# How Far Does Phosphorus In-Diffusion Lift the Self-Interstitials? Six Predictions

A power-device wafer of thickness $W=$ 200 µm is held at 1100 °C with a high-concentration phosphorus source on its front face. Phosphorus enters with flux $J$ and releases self-interstitials at depth $a$. What happens to the peak interstitial supersaturation if one condition is changed?

1. The phosphorus flux is halved.
2. The wafer is thinned to half its thickness.
3. The back face stops absorbing interstitials.
4. The release depth is doubled at fixed flux.
5. The drive lasts four times as long.
6. The temperature is lowered to 1050 °C.

At each stop, commit yourself to a sign and a rough size before reading on.

## The model and its result

Depth $x$ runs from the front face ($x=0$) to the back face ($x=W$). The self-interstitial concentration is $C_I$, its thermal-equilibrium value $C_I^*$, and its diffusivity $D_I$. The supersaturation at the peak and its excess over equilibrium are

$$S=\frac{C_I(a)}{C_I^*},\qquad s=S-1 .$$

The premises are:

- Each phosphorus atom that enters releases a net number $f$ of interstitials, all in the plane $x=a$.
- Both faces are perfect sinks, so $C_I=C_I^*$ there.
- $D_I$ and $C_I^*$ are uniform, and interstitials are neither lost nor produced elsewhere in the wafer.
- The profile is steady.

Away from the release plane the steady flux is constant, so $C_I$ is a straight line on each side. The flux toward the front is $D_I C_I^* s/a$, and the flux toward the back is $D_I C_I^* s/(W-a)$. Together they carry away what is released:

$$fJ=D_I C_I^*\,s\left(\frac1a+\frac1{W-a}\right)=D_I C_I^*\,s\,\frac{W}{a(W-a)} .$$

Hence

$$\boxed{S=1+\frac{fJ\,a(W-a)}{W D_I C_I^*}}$$

As $a/W\to0$ at fixed $a$, this tends to $1+fJa/(D_I C_I^*)$.

The two escape paths act like parallel conductances. The front face receives the fraction $(W-a)/W$ of the released interstitials, and the back face receives $a/W$. This division settles several of the predictions.

### The starting point

The model uses these assumed values:

| Quantity | Assumed value |
|---|---|
| $J$ | 10¹² cm⁻² s⁻¹ |
| $f$ | 0.5 |
| $a$ | 10 µm |
| $D_I$ at the starting temperature | 10⁻⁵ cm² s⁻¹ |
| $C_I^*$ at the starting temperature | 10¹³ cm⁻³ |

They give $D_I C_I^*=$ 1.00 × 10⁸ cm⁻¹ s⁻¹, an excess $s=$ 4.75 and a supersaturation $S=$ 5.75. The front face takes 95 % of the released interstitials, the back face 5 %.

Is a steady profile consistent with these values? A departure from it decays in modes $\sin(n\pi x/W)$, the slowest with time constant $W^2/(\pi^2D_I)=$ 4.05 s. The drive has lasted 72000 s, more than a thousand times longer. The profile is therefore taken to follow the current values of $J$ and $a$, and the same premise is kept in every change below.

## Stop 1: halve the flux

**Predict.** The source is weakened until $J$ is half as large, with $a$ unchanged. Does $S$ halve?

**Reason.** The diffusion problem is linear in the excess, so half the release needs half the excess to drive it out. The equilibrium contribution, the 1 in $S$, stays. So $s$ halves, while $S$ falls by a smaller factor.

**Calculate.** The excess drops from 4.75 to 2.38, and $S$ from 5.75 to 3.38. The ratio of the new $S$ to the old is 0.587, which is greater than one half.

## Stop 2: thin the wafer to half

**Predict.** The thickness becomes $W/2$, while $J$ and $a$ stay fixed. Which way does $S$ move, and is the change comparable with that of Stop 1?

**Reason.** The back sink moves closer, so its path conducts better and the peak must fall. But the back path carried 5 % of the release, and the front path is untouched. Improving a path with so small a share changes the total conductance little.

**Calculate.** Replacing $W$ by $W/2$ gives

$$\frac{s_{\text{thin}}}{s}=\frac{W-2a}{W-a}.$$

Its value is 0.947, so $s$ becomes 4.50 and $S$ becomes 5.50. The excess falls by 5.26 %, against one half in Stop 1.

## Stop 3: seal the back face

**Predict.** The back face now reflects interstitials: no flux crosses $x=W$. What happens to the peak, and what happens at the back face itself?

**Reason.** All interstitials must now leave through the front. That path has to carry the share which the back used to take, so the peak rises by a modest factor. Behind the release plane there is no steady flux, hence no gradient. The whole region from $a$ to $W$ sits at the peak value.

**Calculate.** Setting the front flux $D_I C_I^*s/a$ equal to $fJ$ gives

$$s_{\text{sealed}}=\frac{fJa}{D_I C_I^*},\qquad \frac{s_{\text{sealed}}}{s}=\frac{W}{W-a}.$$

The excess rises by the factor 1.05 to 5, so $S=$ 6. The back face goes from $C_I/C_I^*=1$ to this same value.

The average over the wafer responds more strongly than the peak. With two sinks the excess profile is a triangle, whose mean is $s/2$. With the back sealed, the mean is $s_{\text{sealed}}\,[1-a/(2W)]$. The ratio of the two means is

$$\frac{2W-a}{W-a},$$

which equals 2.05.

This matters for gettering of a dilute metal M that changes sites by the kick-out reaction $M_s+I\rightleftharpoons M_i$. In local equilibrium, mass action makes the ratio of interstitial to substitutional metal proportional to $C_I$. At the back face, sealing therefore multiplies this ratio by 6: a larger part of the metal there is in the interstitial form.

## Stop 4: double the release depth

**Predict.** Interstitials are released at $2a$ instead of $a$, with the same $J$. Does the peak rise or fall?

**Reason.** The front path becomes twice as long, so it needs twice the excess to carry the same flux. The back path becomes shorter and takes a larger share. The excess should therefore rise by somewhat less than a factor of two.

**Calculate.** The result gives

$$\frac{s_{2a}}{s}=\frac{2(W-2a)}{W-a}.$$

This factor is 1.89. The excess becomes 9, and $S$ becomes 10.

**Check the sign.** Would doubling raise the peak from any starting depth? The factor exceeds 1 when $2(W-2a)>W-a$, that is, when $a<W/3$. For a starting depth between $W/3$ and $W/2$, doubling lowers the peak, because the new release plane lies close to the back sink. At fixed flux the excess is greatest for release at mid-depth, $a=W/2$.

The sign check for a doubled release depth is drawn here as the peak excess against the starting depth $a$, for release at $a$ and at $2a$, with $J$, $f$, $D_I C_I^*$ and $W=$ 200 µm held fixed. The curves cross at $a=W/3=$ 66.7 µm: to the left of the crossing doubling the depth raises the peak, to the right it lowers it.

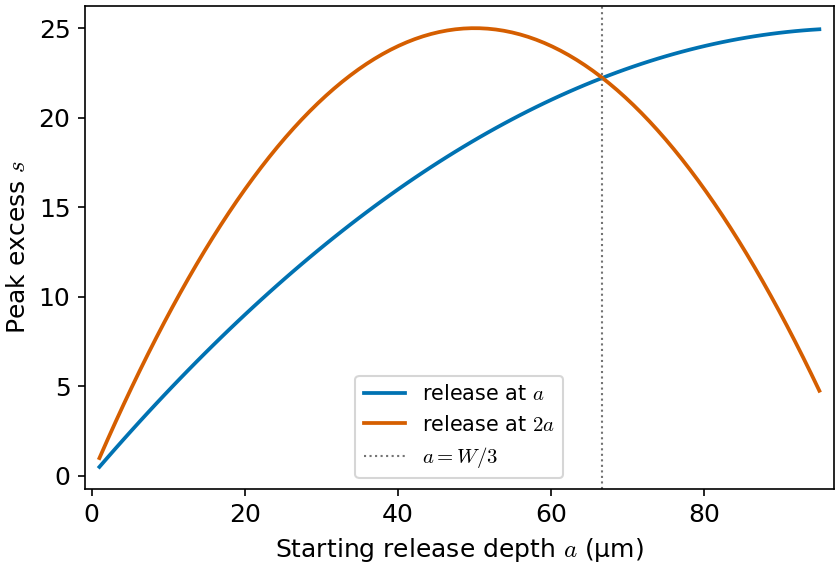

## Stop 5: drive four times as long

**Predict.** Time is now the changed condition. The release plane moves deeper, as in Stop 4, but the phosphorus flux weakens, as in Stop 1. Which wins?

A phosphorus model is needed. Let the surface concentration $N_s$ be constant, the diffusivity $D_P$ depend on temperature alone, and the phosphorus profile be that of a semi-infinite solid, $N=N_s\,\mathrm{erfc}\big(x/2\sqrt{D_Pt}\big)$. Let release occur where $N/N_s$ has a fixed value, and let $f$ be constant. Then, with a constant $\zeta$,

$$J=N_s\sqrt{\frac{D_P}{\pi t}},\qquad a=2\zeta\sqrt{D_Pt},\qquad Ja=\frac{2\zeta N_sD_P}{\sqrt\pi}.$$

**Reason.** The product $Ja$ does not contain time. The weaker flux and the longer front path cancel. What remains is the factor $(W-a)/W$, which shrinks as the release plane approaches the back sink. So $S$ falls slightly.

**Calculate.** Four times the duration gives $J/2$ and $2a$, hence

$$\frac{s_{4t}}{s}=\frac{W-2a}{W-a}.$$

The excess becomes 4.50, and $S$ becomes 5.50. This is the same answer as for the thinned wafer. Both changes leave $Ja$ alone and double $a/W$.

## Stop 6: lower the temperature

**Predict.** The wafer is driven at 1050 °C instead of 1100 °C, for the original time and with the same $N_s$, $\zeta$ and $f$. Phosphorus now enters more slowly. Does the supersaturation fall with it?

Assume Arrhenius laws: $D_P$ has activation energy $E_P=$ 3.7 eV, and the product $D_I C_I^*$ has $E_I=$ 4.8 eV.

**Reason.** Cooling reduces the supply term $Ja\propto D_P$. It also reduces $D_I C_I^*$, which measures how well interstitials escape at a given supersaturation. Since $E_I>E_P$, escape is reduced more than supply, and $s$ rises. The shallower release plane lies farther from the back sink, which raises $s$ further.

**Calculate.** Let $r_P$ and $r_I$ be the ratios of the new to the old values of $D_P$ and $D_I C_I^*$. With absolute temperatures $T_1$ before and $T_2$ after the change, each the Celsius value plus 273.15 K,

$$\frac{r_P}{r_I}=\exp\!\left[\frac{E_I-E_P}{k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right],\qquad
\frac{s_{\text{cool}}}{s}=\frac{r_P}{r_I}\,\frac{W-a\sqrt{r_P}}{W-a}.$$

Here $r_P=$ 0.307 and $r_I=$ 0.216, so $r_P/r_I=$ 1.42. The depth factor contributes 1.02. The excess rises to 6.91, and $S$ to 7.91, although the phosphorus flux has fallen to 55.4 % of its former value.

## Compare your predictions

| Change | Factor on $s$ | New $S$ |
|---|---|---|
| None | 1 | 5.75 |
| Flux halved | 0.500 | 3.38 |
| Wafer thinned to half | 0.947 | 5.50 |
| Back face sealed | 1.05 | 6 |
| Release depth doubled, flux fixed | 1.89 | 10 |
| Four times the duration | 0.947 | 5.50 |
| Temperature lowered | 1.45 | 7.91 |

For small changes with two perfect sinks, the result gives the relative response directly:

$$\frac{ds}{s}=\frac{dJ}{J}+\frac{W-2a}{W-a}\,\frac{da}{a}+\frac{a}{W-a}\,\frac{dW}{W}-\frac{d(D_I C_I^*)}{D_I C_I^*}.$$

At the starting point the coefficient of $da/a$ is 0.947, and that of $dW/W$ is 0.0526. They add to 1: stretching $a$ and $W$ by the same factor stretches both escape paths, and the excess grows by that factor.